# Polarisation catastrophe of point-polarisable ions

**Conventions.** Gaussian units. An ion of polarisability volume $a>0$ in a field $E$ carries the dipole $p=aE$. Two ions sit at fixed separation $r$, and all other ions are unpolarisable. "Axial" means along the line joining the pair, "transverse" means perpendicular to it. "Stable" means that the quadratic part of the energy is positive definite in the dipoles or shell displacements. For numbers, $e^2$ stands for $e^2/4\pi\varepsilon_0$ in SI.

## Problem 1. Axial response of the pair

Find the field of a point dipole on its axis and in its equatorial plane. Then find the total dipole of two ions $a_1,a_2$ in a uniform axial field $E$.

**Solution.** Put charges $\pm p/s$ at $\pm s/2$ and let $s\to0$ at fixed $p$. On the axis

$$\frac{p}{s}\left[\frac{1}{(r-s/2)^2}-\frac{1}{(r+s/2)^2}\right]\to\frac{2p}{r^3}.$$

In the equatorial plane the component along $p$ is

$$-\frac{p}{(r^2+s^2/4)^{3/2}}\to-\frac{p}{r^3}.$$

Each ion feels $E$ plus the field of its partner:

$$p_1=a_1\left(E+\frac{2p_2}{r^3}\right),\qquad p_2=a_2\left(E+\frac{2p_1}{r^3}\right).$$

Elimination of $p_2$ gives

$$p_1=\frac{a_1(1+2a_2/r^3)}{1-4a_1a_2/r^6}\,E,$$

and $p_2$ follows by exchange of labels. The sum defines the axial response

$$\alpha_\parallel=\frac{p_1+p_2}{E}=\frac{a_1+a_2+4a_1a_2/r^3}{1-4a_1a_2/r^6}.$$

The numerator is positive, so $\alpha_\parallel\to+\infty$ as $r$ falls to

$$r_c=(4a_1a_2)^{1/6}.$$

## Problem 2. What happens below $r_c$

Write the energy whose stationary point gives the equations of Problem 1. Show that it has no lower bound for $r<r_c$. Compare the transverse case.

**Solution.** The energy is

$$U=\frac{p_1^2}{2a_1}+\frac{p_2^2}{2a_2}-\frac{2p_1p_2}{r^3}-E(p_1+p_2).$$

Setting $\partial U/\partial p_i=0$ returns the two equations. The matrix of second derivatives has positive diagonal elements and determinant

$$\frac{1}{a_1a_2}-\frac{4}{r^6}.$$

The pair is therefore stable for $r>r_c$. For $r<r_c$ the stationary point is a saddle. Take $p_i=\sqrt{a_i}\,q$:

$$U=q^2\left(1-\frac{2\sqrt{a_1a_2}}{r^3}\right)-E(\sqrt{a_1}+\sqrt{a_2})\,q.$$

The bracket is negative below $r_c$, so $U\to-\infty$ as $q$ grows. This is the catastrophe: minimisation over the dipoles has no minimum to find, although the formula for $\alpha_\parallel$ still returns a finite, negative number.

For transverse dipoles the coupling is $+p_1p_2/r^3$ and the determinant is $1/(a_1a_2)-1/r^6$. Stability is lost at $(a_1a_2)^{1/6}=r_c/2^{1/3}$. On approach the axial instability comes first.

## Problem 3. Repulsion from fixed neighbours

Replace each point dipole by a shell of charge $Y_i$, bound to its core by a spring $k_i$ and displaced by $w_i$, so that $p_i=Y_iw_i$. Overlap repulsion from neighbours that stay fixed adds $\tfrac12R_iw_i^2$. Find the new axial stability condition.

**Solution.** Premises: the shell energy is harmonic, static forces on each shell cancel at $w_i=0$, and the electric coupling is that of point dipoles. The self-energy of a shell is

$$\tfrac12(k_i+R_i)w_i^2=\frac{p_i^2}{2\tilde a_i},\qquad \tilde a_i=\frac{Y_i^2}{k_i+R_i}.$$

Problems 1 and 2 hold with $a_i=Y_i^2/k_i$ replaced by $\tilde a_i$. For $k_i+R_i>0$ the pair is axially stable if $r^6>4\tilde a_1\tilde a_2$. For equal ions this reads

$$k+R>\frac{2Y^2}{r^3},\qquad \alpha_\parallel=\frac{2\tilde a}{1-2\tilde a/r^3}=\frac{2Y^2}{k+R-2Y^2/r^3}.$$

A positive $R$ lowers $\tilde a$ and favours stability. $R$ may depend on $r$, because the core of the partner counts among the fixed neighbours.

## Problem 4. Repulsion between the two shells

Let the shells also repel each other, with energy $\tfrac12S(w_2-w_1)^2$, $S\ge0$. Can this prevent the axial catastrophe?

**Solution.** Write $\kappa_i=k_i+R_i>0$ and $c=2Y_1Y_2/r^3$ with $Y_1Y_2>0$. The matrix of second derivatives in $(w_1,w_2)$ is

$$\begin{pmatrix}\kappa_1+S&-(S+c)\\-(S+c)&\kappa_2+S\end{pmatrix}.$$

Its determinant vanishes at

$$c_*=\sqrt{(\kappa_1+S)(\kappa_2+S)}-S,$$

and the pair is stable for $c<c_*$. Two identities bound $c_*$:

$$(\kappa_1+S)(\kappa_2+S)-\left(S+\sqrt{\kappa_1\kappa_2}\right)^2=S\left(\sqrt{\kappa_1}-\sqrt{\kappa_2}\right)^2\ge0,$$

$$\left(\frac{\kappa_1+\kappa_2}{2}+S\right)^2-(\kappa_1+S)(\kappa_2+S)=\frac{(\kappa_1-\kappa_2)^2}{4}\ge0.$$

Hence

$$\sqrt{\kappa_1\kappa_2}\le c_*\le\frac{\kappa_1+\kappa_2}{2}.$$

For equal ions both bounds are $\kappa$, and $S$ drops out: in the unstable mode $w_1=w_2$, so the shell–shell spring is not stretched. For unequal $\kappa_i$ and $S>0$ the instability is postponed. At fixed $\kappa_i$ no $S$ removes it, since $c$ passes the upper bound as $r\to0$. The replacement $a\to\tilde a$ thus belongs to repulsion from fixed neighbours, and $S$ must not be counted in $R$.

## Problem 5. Postponed or removed

Take equal ions, an isotropic spring $k$, $S=0$, and a repulsion $V(s)=B/s^7$ between the shell of each ion and the core of the other at distance $s$. Constant forces balance the static push at $w=0$. When does the axial instability survive? What happens to the transverse one?

**Solution.** The second derivatives of $V$ with respect to shell displacement are

$$R_\parallel=V''(r)=\frac{56B}{r^9},\qquad R_\perp=\frac{V'(r)}{r}=-\frac{7B}{r^9}.$$

The repulsion stiffens axial motion and softens transverse motion. Define

$$r_c^3=2a=\frac{2Y^2}{k},\qquad u=\left(\frac{r_c}{r}\right)^3,\qquad \beta=\frac{56B}{k\,r_c^9}.$$

*Axial.* The condition of Problem 3, divided by $k$, is

$$g(u)=1-u+\beta u^3>0.$$

For $u>0$ the minimum lies at $u_m=1/\sqrt{3\beta}$, with $g(u_m)=1-\tfrac23u_m$. It is positive if $u_m<3/2$, that is, if

$$\beta>\frac{4}{27}.$$

Then the axial instability is removed at every $r$. For $0<\beta<4/27$ there are two positive roots,

$$u_j=\frac{2}{\sqrt{3\beta}}\cos\left[\frac13\arccos\left(-\frac32\sqrt{3\beta}\right)-\frac{2\pi j}{3}\right],\qquad j=1,0.$$

The smaller one, $u_1$, is met first on approach. Since $g(u)>0$ for $u\le1$, it exceeds 1, and the instability is postponed to $r_1=r_cu_1^{-1/3}<r_c$. Axial stability returns below $r_2=r_cu_0^{-1/3}$.

*Transverse.* The shell stiffness is $k+R_\perp$ and the coupling is $+Y^2/r^3$. The softest mode has opposite displacements, and it is stable if

$$h(u)=1-\frac u2-\frac{\beta u^3}{8}>0.$$

$h$ falls steadily from 1 to $-\infty$, so it has one root $u_t$, at $r_t=r_cu_t^{-1/3}$.

*Order of events.* For $\beta<4/27$, $g(3/2)<0$ gives $u_1<3/2$, while $h(3/2)>3/16$ gives $u_t>3/2$: the axial mode fails first. For $\beta>4/27$ the transverse mode is the one that fails. Since $h(1)=\tfrac12-\beta/8$, this happens at $r_t<r_c$ as long as $\beta<4$.

## Problem 6. Oxide-ion pair in a model gate oxide

An interstitial oxide ion moves towards a lattice oxide ion in a model gate oxide. The separation falls from an assumed 2.8 Å to an assumed 1.4 Å. Each ion has an assumed shell charge of magnitude 2.5 $e$ and an assumed spring constant of 45 eV/Å². Use the model of Problem 5 with $B=0$ and with two assumed strengths, 5.00 and 10.0 eV Å⁷. Can the shells be relaxed along the whole path?

**Solution.** The free polarisability volume is $a=Y^2/k=$ 2.00 Å³. Without repulsion the catastrophe lies at

$r_c=(2a)^{1/3}=$ 1.59 Å,

which is inside the path. Setting $\beta=4/27$ gives the strength that removes the axial instability:

$B_c=k\,r_c^9/378=$ 7.62 eV Å⁷.

The two assumed strengths lie on either side of $B_c$. At the end of the path $u=$ 1.46. The results are:

| $B$ (eV Å⁷) | $\beta$ | first instability | at $r$ (Å) | $g$ at path end | $h$ at path end |
|---|---|---|---|---|---|
| 0 | 0 | axial | 1.59 | −0.458 | 0.271 |
| 5.00 | 0.0972 | axial | 1.52 | −0.157 | 0.234 |
| 10.0 | 0.194 | transverse | 1.32 | 0.145 | 0.196 |

- **$B=0$:** $g<0$ at the end of the path. The shell energy has no lower bound there, and the relaxation fails once $r<r_c$.
- **Weaker repulsion:** the failure is postponed to $r_1$, which is still inside the path. Axial stability would return at $r_2=$ 1.17 Å, beyond the end of the path.
- **Stronger repulsion:** the axial instability is gone, and the transverse one lies beyond the end of the path. The shells have a minimum at every separation on the path.

In the last case the axial response $\alpha_\parallel=2a/g$ is 4.88 Å³ at the start and 27.7 Å³ at the end, against $2a=$ 4.00 Å³ for two free ions. The repulsion keeps the response of this model pair finite along the path, but the pair ends more polarisable than two separate ions.

Only the axial curve for the weaker repulsion crosses zero twice, at 1.52 Å and again at 1.17 Å. The plot shows $g$ for the three values of $B$, and $h$ for the largest, against the separation $r$, with the shell charge fixed at 2.5 $e$ and the spring constant at 45 eV/Å². For the stronger repulsion $g$ stays positive throughout, and $h$ reaches zero only beyond the end of the path.

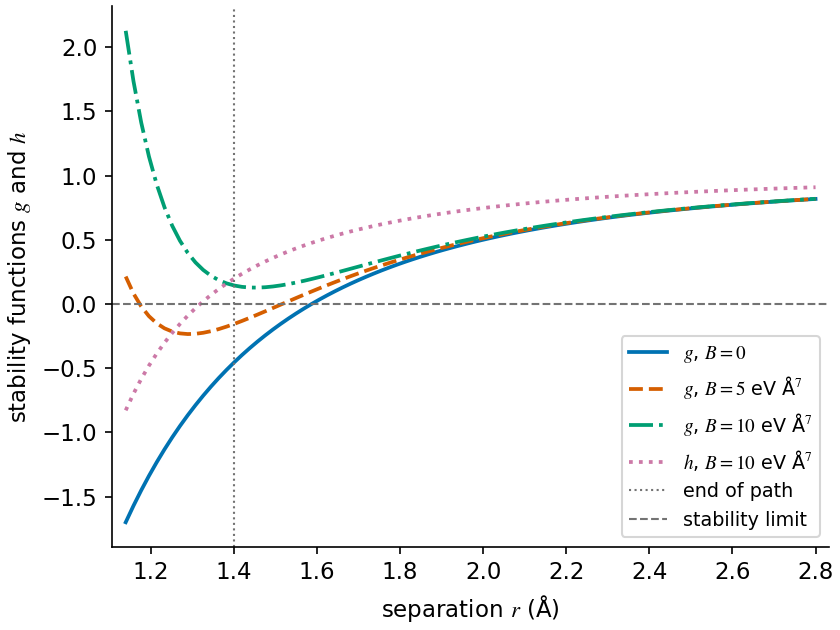

